## Inverse problem: dispersion attraction of NH₃ to a metallic nitride

A model molecule represents NH₃, and a model conductor with Drude and interband response represents TiN. Let $V=-C_3/z^3$ be their electronic dispersion energy at distance $z$ from a planar, local, isotropic half-space, without charge overlap, in the nonretarded zero-temperature limit. With $x=\hbar\xi$ and polarisability volume $\alpha$, the Lifshitz formula is

$$C_3=\frac1{4\pi}\int_0^\infty \alpha(ix)\,\frac{\varepsilon(ix)-1}{\varepsilon(ix)+1}\,dx .$$

The model, with Drude damping set to zero, is

$$\alpha(ix)=\frac{\alpha_0E_a^2}{E_a^2+x^2},\qquad \varepsilon(ix)=1+\frac{E_p^2}{x^2}+\frac{fE_b^2}{E_b^2+x^2}.$$

The assumed parameters are $\alpha_0=$ 2.0 Å$^3$ and $E_b=$ 6.0 eV, both held fixed.

**Data.** These values are made up for the exercise and rounded; the errors are independent standard uncertainties.

| Quantity | Value | Error |
|---|---:|---:|
| Lower surface mode $E_1$ (eV) | 3.20 | 0.05 |
| Upper surface mode $E_2$ (eV) | 9.30 | 0.05 |
| $C_3$ (eV Å$^3$) | 1.08 | 0.02 |

**Problem.** Infer the Drude energy $E_p$, the interband strength $f$ and the molecular excitation energy $E_a$, with their errors.

### Solution

**Solid.** Nonretarded surface modes satisfy $\varepsilon=-1$ at $x^2=-E^2$. Clearing denominators gives

$$2x^4+(2E_b^2+E_p^2+fE_b^2)x^2+E_p^2E_b^2=0.$$

The sum and product of its roots yield

$$E_p=\frac{\sqrt2\,E_1E_2}{E_b},\qquad f=\frac{2(E_b^2-E_1^2)(E_2^2-E_b^2)}{E_b^4}.$$

**Molecule.** Partial fractions give

$$\frac{\varepsilon-1}{\varepsilon+1}=\sum_{j=1}^2\frac{A_jE_j^2}{E_j^2+x^2},\quad A_1=\frac{E_b^2-E_1^2}{E_2^2-E_1^2},\quad A_2=1-A_1.$$

The data satisfy $E_1<E_b<E_2$, so both weights are positive. Since

$$\int_0^\infty\frac{E_a^2E_j^2\,dx}{(E_a^2+x^2)(E_j^2+x^2)}=\frac{\pi E_aE_j}{2(E_a+E_j)},$$

the quantity $K=8C_3/\alpha_0$ obeys

$$K=\sum_j\frac{A_jE_aE_j}{E_a+E_j}=\frac{E_a(ME_a+P)}{(E_a+E_1)(E_a+E_2)},$$

where $s=E_1+E_2$, $P=E_1E_2$ and $M=(s^2-P-E_b^2)/s$. Hence

$$(M-K)E_a^2+(P-Ks)E_a-KP=0.$$

Here $K=$ 4.32 eV is below $M=$ 7.24 eV. The product of the roots is therefore negative, and the single positive root is

$$E_a=\frac{Ks-P+\sqrt{(Ks-P)^2+4(M-K)KP}}{2(M-K)}.$$

**Errors.** To first order,

$$\frac{\sigma_{E_p}^2}{E_p^2}=\sum_j\frac{\sigma_{E_j}^2}{E_j^2},$$

$$\sigma_f^2=\frac{16}{E_b^8}\left[E_1^2(E_2^2-E_b^2)^2\sigma_{E_1}^2+E_2^2(E_b^2-E_1^2)^2\sigma_{E_2}^2\right].$$

For $E_a$, differentiate $K(E_a,E_1,E_2)$:

$$D=\frac{\partial K}{\partial E_a}=\sum_j\frac{A_jE_j^2}{(E_a+E_j)^2},$$

$$K_j=\frac{\partial K}{\partial E_j}=\frac{E_a(E_aM_j+P/E_j)}{(E_a+E_1)(E_a+E_2)}-\frac K{E_a+E_j},$$

with $M_j=(E_j^2+2P+E_b^2)/s^2$. Solving $\delta K=D\,\delta E_a+\sum_jK_j\,\delta E_j$ for $\delta E_a$ gives

$$\sigma_{E_a}^2=\frac{(8\sigma_{C_3}/\alpha_0)^2+\sum_jK_j^2\sigma_{E_j}^2}{D^2}.$$

**Result.**

| Parameter | Inferred value | Error |
|---|---:|---:|
| $E_p$ (eV) | 7.01 | 0.12 |
| $f$ | 2.01 | 0.04 |
| $E_a$ (eV) | 12.0 | 0.6 |

At fixed mode energies, a relative error in $C_3$ is multiplied by $K/(E_aD)=$ 2.55 in $E_a$. This factor exceeds 1 because each term of $E_aD$ equals the corresponding term of $K$ times $E_j/(E_a+E_j)<1$.

The inferred $E_a$ rises ever more steeply with $C_3$, so the same absolute error in $C_3$ costs more accuracy in $E_a$ when the attraction is stronger. The curve shows the positive root for $E_a$ as a function of $C_3$, with $E_1=$ 3.20 eV, $E_2=$ 9.30 eV, $E_b=$ 6.0 eV and $\alpha_0=$ 2.0 Å$^3$ held fixed; the straight lines mark the datum $C_3=$ 1.08 eV Å$^3$ and the resulting $E_a=$ 12.0 eV.

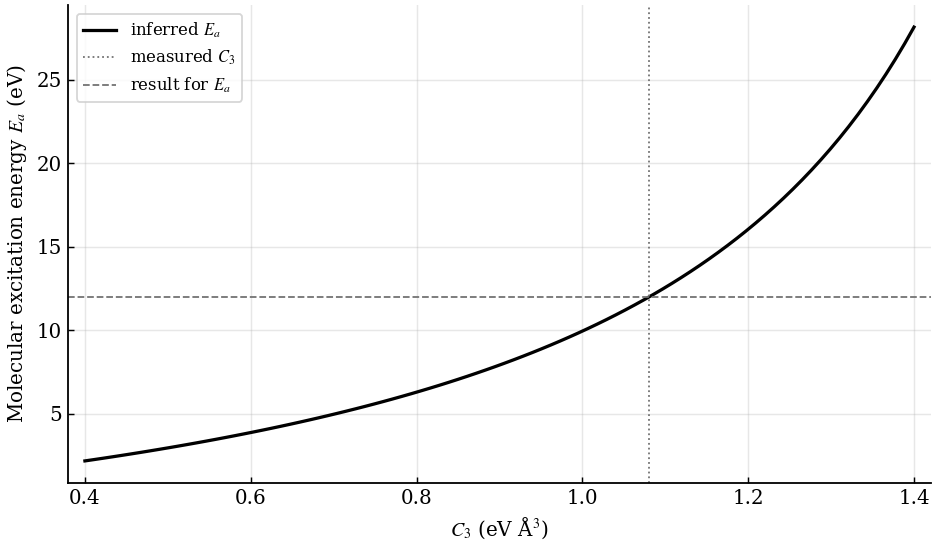

